Dear colleague,

A Rydberg level whose ionic core holds $v$ vibrational quanta can lie above a lower vibrational level of the ion, and it can then decay by passing vibrational energy to the outer electron. The eight problems below lead to the width of such a level, to the preference for $\Delta v=-1$, and to the numbers you would record for a model of the $np\sigma$ series of D$_2$.

My premises are these. The molecular axis is fixed, and ionisation is the one decay included. The ion has one electronic state, with potential $W(R)$, minimum at $R_e$, reduced mass $M$, and a complete orthonormal set of real vibrational functions $\chi_v$ with energies $E_v$. The outer electron keeps one orbital symmetry. Beyond a radius $r_0$ it feels the Coulomb field of a unit charge. Inside $r_0$ the Born–Oppenheimer separation holds, and the electronic functions up to $r_0$ are taken to be the same at all energies considered. The quantum defect $\mu(R)$ is then real and independent of energy.

I write $x=R-R_e$, $\mu_e=\mu(R_e)$, $\eta=\mu(R)-\mu_e$ and $A_{wv}=\int\chi_wA\chi_v\,dR$. The symbols $\mu'$ and $\mu''$ are derivatives at $R_e$, and Ry is the Rydberg energy for an infinitely heavy core. A decaying state has an energy with imaginary part $-\Gamma/2$, so that $\Gamma$ is the full width and $\hbar/\Gamma$ the lifetime.

### Problem 1. The series with clamped nuclei

Take as known the Coulomb functions $\varphi^\pm$ of quantum defect theory. Above threshold they are outgoing and incoming waves of equal flux. Below threshold, at the electron energy $\varepsilon=-\mathrm{Ry}/\nu^2$, their exponentially growing parts are $e^{\pm i\pi\nu}$ times a common function. The core shifts the electron's phase by $\pi\mu(R)$, so that the wave beyond $r_0$ is $\varphi^--e^{2\pi i\mu(R)}\varphi^+$. Find the bound levels and their spacing.

**Solution.** The growing part is proportional to $e^{-i\pi\nu}-e^{2\pi i\mu}e^{i\pi\nu}$. It vanishes when $\nu+\mu$ is an integer $n$. Hence

$$\varepsilon_n(R)=-\frac{\mathrm{Ry}}{[n-\mu(R)]^2},\qquad \frac{d\varepsilon}{d\nu}=\frac{2\,\mathrm{Ry}}{\nu^3},\tag{1}$$

and the second expression is the local level spacing. The Born–Oppenheimer curves are $W(R)+\varepsilon_n(R)$. For a constant defect they are parallel to the curve of the ion, and the electron exerts no force on the nuclei.

### Problem 2. The frame transformation

Let the nuclei move. Match the inner region to the outer one, and find the equation for a decaying state of total energy $E$.

**Solution.** Beyond $r_0$ the electron does not act on the vibration, so the wave function is a sum over channels,

$$\Psi=\sum_w\chi_w(R)\,\big[a_w\varphi_w^--b_w\varphi_w^+\big],$$

where $\varphi_w^\pm$ belong to the electron energy $E-E_w$. The inner wave function is a vibrational amplitude $A(R)$ times the clamped solution, which at $r_0$ reads $A(R)[\varphi^--e^{2\pi i\mu(R)}\varphi^+]$. By premise the $\varphi_w^\pm$ at $r_0$ do not depend on $w$. Comparing the coefficients of $\varphi^-$ and of $\varphi^+$ gives $\sum a_w\chi_w=A$ and $\sum b_w\chi_w=e^{2\pi i\mu}A$. Projection on $\chi_w$ yields the vibrational frame transformation,

$$b_w=\sum_u\big(e^{2\pi i\mu}\big)_{wu}\,a_u .\tag{2}$$

A channel is open if $\mathrm{Re}\,E>E_w$ and closed otherwise. A decaying state has no incoming wave in an open channel, so there $a_w=0$. In a closed channel I define $\nu_w$ by $E=E_w-\mathrm{Ry}/\nu_w^2$, and the growing part vanishes if $a_w=e^{2\pi i\nu_w}b_w$. Both conditions together turn (2) into

$$b_w=\sum_uU_{wu}\,z_u\,b_u,\qquad U=e^{2\pi i\eta},\tag{3}$$

with $z_u=e^{2\pi i(\nu_u+\mu_e)}$ in closed channels and $z_u=0$ in open ones. The matrix $U$ is unitary, because $\eta$ is real and the $\chi_w$ are complete.

### Problem 3. The width for a slowly varying defect

Let $\eta$ be small over the range of the vibrational functions. Find the width of the level $n$ built on the core state $v$, to lowest order in $\eta$.

**Solution.** For $\eta=0$, equation (3) is solved by $b_v=1$ with all other amplitudes zero, provided that $z_v=1$. This is the level

$$\nu_v=\nu\equiv n-\mu_e,\qquad E=E_v-\frac{\mathrm{Ry}}{\nu^2}.$$

Keep $b_v=1$ and insert $U=1+2\pi i\eta$ in a row $w\ne v$. To first order $b_w=z_wb_w+2\pi i\eta_{wv}$. Orthogonality gives $\eta_{wv}=\mu_{wv}$, so

$$b_w=\frac{2\pi i\,\mu_{wv}}{1-z_w}.\tag{4}$$

The width follows from unitarity. The vectors with components $b_w$ and $z_wb_w$ have the same norm, that is,

$$\sum_{\rm open}|b_w|^2=\sum_{\rm closed}\big(|z_w|^2-1\big)|b_w|^2 .$$

Suppose that $\Gamma$ is small compared with the level spacing in each closed channel that takes part. By (1), the imaginary part $-\Gamma/2$ of the energy gives $\mathrm{Im}\,\nu_w=-\Gamma\nu_w^3/4\mathrm{Ry}$. Then $|z_w|^2-1=e^{-4\pi\,\mathrm{Im}\,\nu_w}-1\simeq\pi\Gamma\nu_w^3/\mathrm{Ry}$, and

$$\sum_{\rm open}|b_w|^2=\frac{\pi\Gamma\nu^3}{\mathrm{Ry}}(1+\rho),\qquad \rho=\sum_{{\rm closed},\,w\ne v}\frac{\nu_w^3}{\nu^3}|b_w|^2 .$$

I call the level isolated if $\rho\ll1$ and $|b_w|^2\ll1$ for all $w\ne v$, and I add this to the premises. By (4), it requires that no coupled closed channel have $z_w$ close to 1, which would mean a level of its own at the same energy.

The outgoing fluxes are proportional to $|b_w|^2$. The width is therefore a sum of partial widths, one for each open channel:

$$\Gamma_{v\to w}=\frac{\mathrm{Ry}}{\pi\nu^3}|b_w|^2 .\tag{5}$$

Inserting (4) with $z_w=0$ gives

$$\boxed{\Gamma_{v\to w}=\frac{4\pi\,\mathrm{Ry}}{\nu^3}\,\big|\langle w|\mu(R)|v\rangle\big|^2 .}\tag{6}$$

### Problem 4. The harmonic core

Take $W=\tfrac12kx^2$ with $k=M\omega^2$, and $\mu=\mu_e+\mu'x$. Which channel does (6) select, what is the width, and which members of the series can decay?

**Solution.** The oscillator coordinate connects neighbouring levels and no others:

$$x_{v-1,v}=x_0\sqrt v,\qquad x_0^2=\frac{\hbar}{2M\omega}.$$

The channel $v+1$ is closed, since the level lies below $E_v$. Of all the partial widths (6), one remains:

$$\boxed{\Gamma_{v\to v-1}=\frac{4\pi\,\mathrm{Ry}}{\nu^3}\left(\frac{d\mu}{dR}\right)^2\frac{\hbar v}{2M\omega}.}\tag{7}$$

Along a series you should thus find $\Gamma\nu^3$ constant, and from one series to the next it grows in proportion to $v$. The ratio of the width to the spacing (1) is $2\pi\mu'^2x_0^2v$ for every $n$.

If the core gives up $j\le v$ quanta, the electron leaves with the energy $\varepsilon=j\hbar\omega-\mathrm{Ry}/\nu^2$, which must be positive. The channel $\Delta v=-j$ is open for

$$\nu>\frac{\nu_c}{\sqrt j},\qquad \nu_c=\sqrt{\frac{\mathrm{Ry}}{\hbar\omega}}.\tag{8}$$

Equation (7) applies for $\nu>\nu_c$. Below $\nu_c$ the width of this model vanishes at order $\mu'^2$.

### Problem 5. The same width as a non-adiabatic transition

Recover (7) from the action of the nuclear kinetic energy on Born–Oppenheimer states, to lowest order in $\mu'$. Use the normalisation rule of quantum defect theory: inside $r_0$ a bound function $|n\rangle$ equals the energy-normalised function $f$ times $\sqrt{2\mathrm{Ry}/\nu^3}$.

**Solution.** Let $H_e(R)$ be the Hamiltonian of the outer electron. Its derivative $\partial_RH_e$ vanishes beyond $r_0$. The Hellmann–Feynman theorem and (1) give

$$\frac{2\mathrm{Ry}}{\nu^3}\langle f|\partial_RH_e|f\rangle=\frac{d\varepsilon_n}{dR}=-\frac{2\mathrm{Ry}}{\nu^3}\mu',$$

so $\langle f|\partial_RH_e|f\rangle=-\mu'$. The energy-normalised continuum function $|\varepsilon\rangle$ is the same $f$ inside $r_0$. Differentiate the eigenvalue equation of $|n\rangle$ with respect to $R$ and project it on $|\varepsilon\rangle$. With $\varepsilon-\varepsilon_n=\hbar\omega$ from energy conservation, the derivative coupling is

$$d=\langle\varepsilon|\partial_Rn\rangle=\frac{\langle\varepsilon|\partial_RH_e|n\rangle}{\varepsilon_n-\varepsilon}=\frac{\mu'}{\hbar\omega}\sqrt{\frac{2\mathrm{Ry}}{\nu^3}} .$$

The nuclear kinetic energy couples the two states through $-(\hbar^2/M)\,d\,\partial_R$ and through $-(\hbar^2/2M)\langle\varepsilon|\partial_R^2n\rangle$. I evaluate both electronic factors at $R_e$. The second term is then a constant and drops out between the orthogonal functions $\chi_{v-1}$ and $\chi_v$. With $(\partial_R)_{v-1,v}=\sqrt v/2x_0$, the first term gives

$$V=-\frac{\hbar^2d}{M}\,\frac{\sqrt v}{2x_0}=-\mu'x_0\sqrt{\frac{2\mathrm{Ry}\,v}{\nu^3}} .$$

The golden rule for an energy-normalised continuum, $\Gamma=2\pi|V|^2$, reproduces (7). A width that you measure thus determines the magnitude of the derivative coupling between the Rydberg state and its continuum.

### Problem 6. Giving up two quanta

Add $\tfrac12\mu''x^2$ to the defect and a perturbation $\tfrac16k_3x^3$ to the potential. Find the width for $\Delta v=-2$ to leading order in the vibrational amplitude $x_0$.

**Solution.** The oscillator has $(x^2)_{v-2,v}=x_0^2\sqrt{v(v-1)}$. The cubic term also gives $x$ itself an element between these states. For the vibrational Hamiltonian $H$, the identity $[H,[H,x]]=(\hbar^2/M)\,dW/dx$ gives, to first order in $k_3$,

$$4\hbar^2\omega^2x_{v-2,v}=\frac{\hbar^2}{M}\Big[k\,x_{v-2,v}+\tfrac12k_3(x^2)_{v-2,v}\Big].$$

Hence $x_{v-2,v}=(k_3/6k)(x^2)_{v-2,v}$, and

$$\mu_{v-2,v}=\tfrac12\tilde\mu''x_0^2\sqrt{v(v-1)},\qquad \tilde\mu''=\mu''+\frac{k_3}{3k}\mu' .$$

At first order in $\eta$, a two-quantum decay therefore needs a curved defect or an anharmonic core.

This element is of order $x_0^2$, however, and so are the terms of second order in $\mu'x$. Row $v-2$ of (3) has two of them. One is the term $-2\pi^2\eta^2$ of $U$. The other is the path through channel $v-1$, whose amplitude is given by (4). Writing $z=z_{v-1}$, I find for an open channel $v-2$

$$b_{v-2}=x_0^2\sqrt{v(v-1)}\left[i\pi\tilde\mu''-2\pi^2\mu'^2-4\pi^2\mu'^2\frac{z}{1-z}\right].$$

Equation (5) then gives

$$\Gamma_{v\to v-2}=\frac{\pi\,\mathrm{Ry}}{\nu^3}\,x_0^4\,v(v-1)\left|\tilde\mu''+2\pi i\mu'^2\,\frac{1+z}{1-z}\right|^2 .\tag{9}$$

For $\nu_c/\sqrt2<\nu<\nu_c$, channel $v-1$ is closed, and the expression between the bars becomes $\tilde\mu''-2\pi\mu'^2\cot\pi(\nu_{v-1}+\mu_e)$. For $\nu>\nu_c$ both channels are open and $z=0$. Division by (7) gives, for $\mu'\ne0$, the branching ratio

$$B=\frac{\Gamma_{v\to v-2}}{\Gamma_{v\to v-1}}=(v-1)\,x_0^2\left[\frac{\tilde\mu''^2}{4\mu'^2}+\pi^2\mu'^2\right].\tag{10}$$

This is the $\Delta v=-1$ propensity: the loss of a second quantum costs a further factor $x_0^2$ in the rate. It is not a strict selection rule, since for $v\ge2$ the ratio $B$ stays positive even with a linear defect and a harmonic core.

### Problem 7. Changing the isotope

How do the width, the opening point and the branching ratio depend on $M$?

**Solution.** The functions $W(R)$ and $\mu(R)$ belong to the clamped problem and do not contain $M$. A given $n$ therefore has the same $\nu$ in each isotopic molecule, at the order considered. With $\omega=\sqrt{k/M}$ we have $x_0^2=\hbar/(2\sqrt{kM})$, so

$$\Gamma_{v\to v-1}=\frac{2\pi\hbar\,\mathrm{Ry}\,\mu'^2v}{\nu^3\sqrt{kM}},\qquad \nu_c=\left(\frac{\mathrm{Ry}}{\hbar}\right)^{1/2}\left(\frac Mk\right)^{1/4}.\tag{11}$$

At fixed $n$ and $v$, with the channel open in both molecules, the width scales as $M^{-1/2}$. By (10), so does $B$. The opening point moves up as $M^{1/4}$, and the width extrapolated to $\nu=\nu_c$ falls as $M^{-5/4}$.

### Problem 8. A model of the $np\sigma$ series of D$_2$

Take a harmonic core and a linear defect, with the assumed parameters $k=$ 160 N/m, $\mu_e=$ 0.2 and $\mu'=$ 0.4 Å$^{-1}$. All results that follow belong to this model. Let $M$ be half the atomic mass, which is 2.014 amu for D and 1.008 amu for H. For the $v=1$ series find the first member whose unperturbed ($\eta=0$) position lies above the threshold $E_0$, and the widths. Compare them with H$_2$, and give the branching ratio for $v=2$.

**Solution.** I quote energies divided by $hc$ wherever the unit is cm$^{-1}$. For D$_2$ the vibrational quantum is 1642 cm$^{-1}$ and $x_0=$ 0.101 Å. The defect varies over this distance by $\mu'x_0=$ 0.0404.

Equation (8) gives $\nu_c=$ 8.17, so the first member with $v=1$ whose unperturbed position lies above threshold is $n=$ 9. For H$_2$ the quantum is 2321 cm$^{-1}$ and $\nu_c=$ 6.88, so that the first member whose unperturbed position lies above threshold is $n=$ 8.

For $v=1$, equation (7) gives $\Gamma\nu^3=$ 2250 cm$^{-1}$ in D$_2$ and 3180 cm$^{-1}$ in H$_2$. Their ratio is

$\Gamma(\mathrm D_2)/\Gamma(\mathrm H_2)=\sqrt{M_{\mathrm H_2}/M_{\mathrm D_2}}=$ 0.707.

The isolation premise must be checked level by level. The closed channel coupled to $v=1$ at first order is $w=2$, for which (4) gives

$$|b_2|^2=\frac{2\pi^2\mu'^2x_0^2}{\sin^2\pi(\nu_2+\mu_e)},\qquad \frac1{\nu_2^2}=\frac1{\nu^2}+\frac{\hbar\omega}{\mathrm{Ry}} .$$

The channels $w\ge3$, coupled at higher order, must also be checked for $z_w$ close to 1. The table lists the admixture $|b_2|^2$ beside each width, together with the energy $\varepsilon$ of the electron ejected from D$_2$.

| $n$ | $\nu$ | $\varepsilon$, D$_2$ (meV) | $\Gamma$, D$_2$ (cm$^{-1}$) | $\lvert b_2\rvert^2$, D$_2$ | $\Gamma$, H$_2$ (cm$^{-1}$) | $\lvert b_2\rvert^2$, H$_2$ |
|---|---|---|---|---|---|---|
| 10 | 9.80 | 61.9 | 2.39 | 0.0324 | 3.38 | 0.173 |
| 15 | 14.8 | 141 | 0.694 | 0.0398 | 0.981 | 0.0474 |
| 20 | 19.8 | 169 | 0.290 | 0.0669 | 0.410 | 0.0681 |

The $n=10$ level of D$_2$ lives for 2.22 ps. Equation (7) was derived for isolated levels, so the isotope comparison applies to those $n$ that are isolated in both molecules. Two examples that fail this premise are $n=9$ and $n=11$. In the D$_2$ model $n=9$ has $\nu_3+\mu_e=$ 5.03, so it nearly coincides with the level $n=5$, $v=3$, to which it couples through channel 2, and is not isolated. In the H$_2$ model $n=11$ has $\nu_2+\mu_e=$ 6.00, so it nearly coincides with the level $n=6$, $v=2$ and is not isolated.

Compared with H$_2$, the $v=1$ series of D$_2$ opens later, at $\nu_c=$ 8.17 against 6.88, and where both are open its width is smaller by the constant factor 0.707. The figure shows (7) for both molecules, with $k=$ 160 N/m and $\mu'=$ 0.4 Å$^{-1}$: at this order the width is zero below $\nu_c$ and falls as $\nu^{-3}$ above it. The points are the levels of the table, and you should read the curves only at those $\nu=n-\mu_e$ that belong to isolated levels.

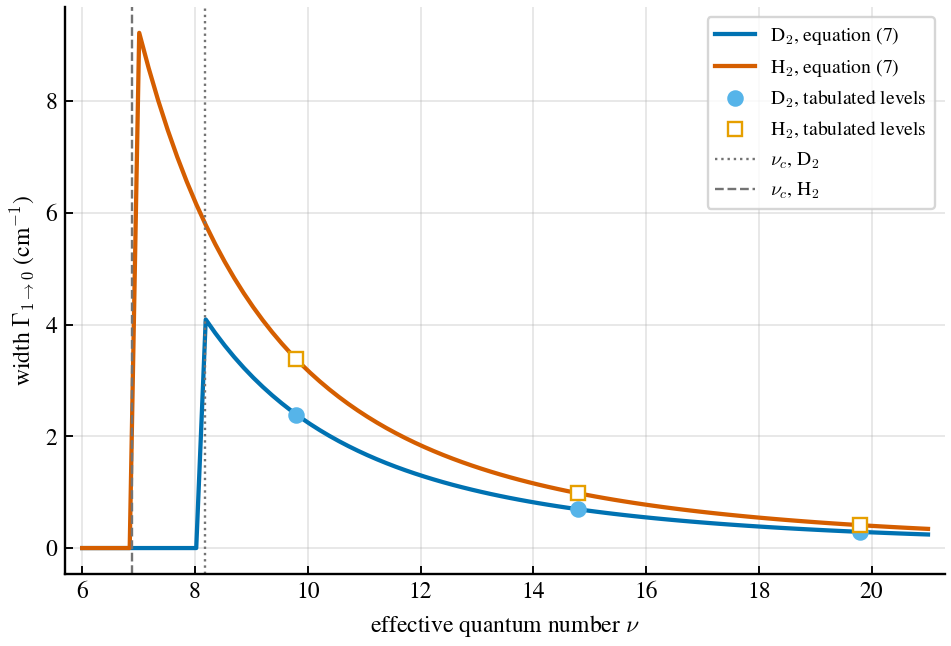

Equation (3) can also be solved without expanding in $\mu'$. With $\kappa=2\pi\mu'x_0$, the matrix $U$ is that of an oscillator displacement operator. It is symmetric, and for $u\ge w$

$$U_{wu}=e^{-\kappa^2/2}\sqrt{\frac{w!}{u!}}\,(i\kappa)^{u-w}L_w^{(u-w)}(\kappa^2),$$

where $L$ is an associated Laguerre polynomial. Retain the closed channels 1, 2 and 3 and seek the complex energy at which $\det(\delta_{wu}-U_{wu}z_u)=0$. For $n=10$ in D$_2$ this gives $\Gamma=$ 2.45 cm$^{-1}$, which is 1.03 times the value from (7).

For isolated levels with $v=2$ and $\nu>\nu_c$, the one-quantum widths are twice those of $v=1$. Since $\tilde\mu''=0$ in this model, (10) reduces to $B=\pi^2\mu'^2x_0^2$. In the electron spectrum of such a level you would see a main line from $\Delta v=-1$ and a second line, higher in energy by $\hbar\omega$, from $\Delta v=-2$. The second line has 1.6 per cent of the strength of the first in D$_2$, against 2.3 per cent in H$_2$.

Yours sincerely